\section*{Mode competition in a ring laser: response to four changes}

\subsection*{Stability of two competing modes}

Let two mode intensities obey
\begin{equation}\label{eq:rate}
\frac{dI_i}{dt}=2I_i\,(a_i-b_iI_i-\theta_{ij}I_j),\qquad (i,j)=(1,2),\,(2,1),
\end{equation}
with positive net gains $a_i$, self-saturation coefficients $b_i$ and cross-saturation coefficients $\theta_{ij}$. Define the coupling constant and the effective gains by
\begin{equation}\label{eq:C}
C=\frac{\theta_{12}\theta_{21}}{b_1b_2},\qquad a_i'=a_i-\theta_{ij}\frac{a_j}{b_j}.
\end{equation}
Mode $j$ alone settles at $I_j=a_j/b_j$. There a small deviation of $I_j$ decays at the rate $2a_j$, and a weak mode $i$ grows at the rate $2a_i'$, so this state is stable for $a_i'<0$. With both modes on, the brackets in \eqref{eq:rate} vanish at
\begin{equation}\label{eq:two}
I_i=\frac{a_i'}{b_i(1-C)}.
\end{equation}
The Jacobian at this point has trace $-2(b_1I_1+b_2I_2)$ and determinant $4b_1b_2I_1I_2(1-C)$. Two-mode operation is therefore linearly stable if and only if $C<1$ and both $a_i'$ are positive. If $C>1$ and both $a_i'$ are negative, the two-mode state is a saddle and each single-mode state is stable: the laser is bistable.

\subsection*{The model ring}

We model a Nd:YAG ring laser by fixed ions with a homogeneous line, pumped uniformly in a medium many wavelengths long. Two counterpropagating modes of equal polarization lie at line centre, with a beat frequency $\Omega$ far below the linewidth. There is no backscattering, the amplitudes vary slowly over the inversion lifetime $T$, and saturation is kept to first order in intensity. All results belong to this model. Intensities are in units of the saturation intensity, and rates in units of the unmodified cavity's amplitude decay rate.

For real amplitudes $E_i$ with $I_i=E_i^2$, the field envelope $E$ and the fractional depletion $n$ of the inversion obey
\begin{equation}
E=E_1e^{ikz}+E_2e^{-ikz-i\Omega t},\qquad T\,\frac{\partial n}{\partial t}=-n+|E|^2 .
\end{equation}
After transients, $n$ is a uniform part plus a grating:
\begin{equation}
n=I_1+I_2+2E_1E_2\,\mathrm{Re}\,\frac{e^{i(2kz+\Omega t)}}{1+i\Omega T}.
\end{equation}
With unsaturated amplitude gain $g$, mode 1 is driven by the real part of the spatial average of $g(1-n)Ee^{-ikz}$, which is $gE_1[1-I_1-(1+\eta)I_2]$ with $\eta=1/(1+\Omega^2T^2)$. Mode 2 follows by symmetry. For loss rates $\kappa_i$,
\begin{equation}\label{eq:coef}
a_i=g-\kappa_i,\qquad b_i=b=g,\qquad \theta_{ij}=\theta=g(1+\eta),\qquad C=(1+\eta)^2 .
\end{equation}

The baseline has $\kappa_i=1$, $\Omega=0$ and an assumed gain $g=1.05$. The grating then doubles the cross-saturation, giving $C=4$. With $a=g-1$, both effective gains equal $-a$, so the ring is bistable. Let mode 1 be running, at $I_0=a/g=0.0476$.

\subsection*{Question}

How do the intensities and the stability respond to each of these changes, made separately?
\begin{enumerate}
\item The pump raises $g$ to 1.10.
\item Mode 1 alone suffers an extra loss $\delta=0.005$.
\item The mode frequencies are split by $\Omega T=2$.
\item Each mode suffers an extra loss $sI_i$, proportional to its own intensity, with an assumed ratio $s/g=3$.
\end{enumerate}

\subsection*{1. Stronger pump}

\emph{Reasoning.} Both saturation coefficients scale with $g$, so $C$ stays at 4. The net gain doubles, which should nearly double the intensity and damp the dark mode twice as fast.

\emph{Calculation.} The intensity $1-1/g$ rises to 0.0909, an increase of 90.9\,\%. The effective gain $a_2'=1-g$ goes from $-0.050$ to $-0.10$.

\subsection*{2. One-way loss}

\emph{Reasoning.} Mode 1 weakens and releases gain. Since it saturates its rival twice as strongly as itself, it should hold the ring until its intensity has halved.

\emph{Calculation.} With $a_1=a-\delta$ and $a_2=a$, \eqref{eq:C} gives
\begin{equation}
a_1'=-a-\delta,\qquad a_2'=2\delta-a .
\end{equation}
At the given loss, $I_1$ falls by $\delta/a=10.0\,\%$ and mode 2 stays dark. Beyond $\delta_c=a/2=0.025$ the beam reverses. The reversal persists when the loss is removed, because $a_1'$ remains negative.

\subsection*{3. Frequency splitting}

\emph{Reasoning.} The interference pattern now moves, and the lagging inversion forms a weaker grating. The uniform depletion is still shared, so $C$ should fall toward 1 without reaching it, and a smaller loss should reverse the beam.

\emph{Calculation.} Equation \eqref{eq:coef} gives $\eta=0.20$ and $C=1.44$. The running intensity stays at $I_0$, and the ring stays bistable since $a_i'=-\eta a<0$. The reversal condition $a-(1+\eta)(a-\delta_c)=0$ yields
\begin{equation}
\delta_c=\frac{\eta\,a}{1+\eta}=0.00833,
\end{equation}
smaller than the baseline value by a factor of 3.0.

\subsection*{4. Intensity-dependent loss}

\emph{Reasoning.} This loss adds to self-saturation and leaves cross-saturation unchanged. Once $s>g$, each mode limits itself more than its rival, so both directions should run, at reduced total intensity.

\emph{Calculation.} Now $b=g+s$ and $\theta=2g$, so
\begin{equation}
C=\frac{4g^2}{(g+s)^2},\qquad a_i'=a\,\frac{s-g}{s+g},\qquad I_1=I_2=\frac{a}{3g+s}.
\end{equation}
The values $C=0.25$ and $a_i'=0.025$ satisfy both stability conditions. Each direction carries 0.00794, and the total is 33.3\,\% of $I_0$.

Adding the one-way loss $\delta$ to this state gives, from \eqref{eq:two} and for $\delta<a(1-\sqrt{C})$,
\begin{equation}
\frac{\Delta I_1}{I_1}=-\frac{\delta}{a(1-\sqrt{C})},\qquad
\frac{\Delta I_2}{I_2}=\frac{\sqrt{C}\,\delta}{a(1-\sqrt{C})}.
\end{equation}
Mode 1 falls by 20.0\,\% and mode 2 rises by 10.0\,\%. The fractional drop of mode 1 exceeds that in change 2 by the factor $1/(1-\sqrt{C})=2.0$.

The one-way loss $\delta$ is raised in the figure, which shows the steady intensities relative to $I_0$ for the baseline ($g=1.05$) and for the separate changes to $g=1.10$, $\Omega T=2$ and $s/g=3$. In the three bistable cases mode 1, initially running, weakens linearly and then drops to zero as the beam reverses: at $\delta_c=0.00833$ with frequency splitting, at 0.025 for the baseline and at 0.050 with the stronger pump. With the intensity-dependent loss there is no jump: mode 1 fades continuously to zero at $\delta=a(1-\sqrt{C})=0.025$, while mode 2 rises to its single-mode intensity.

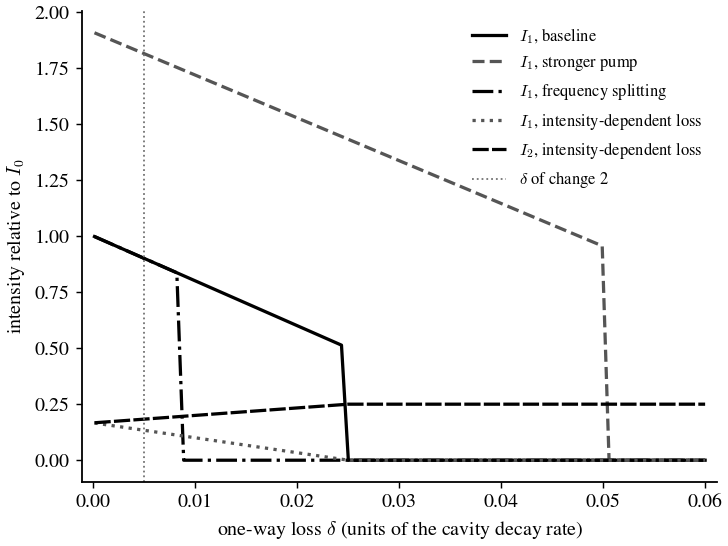

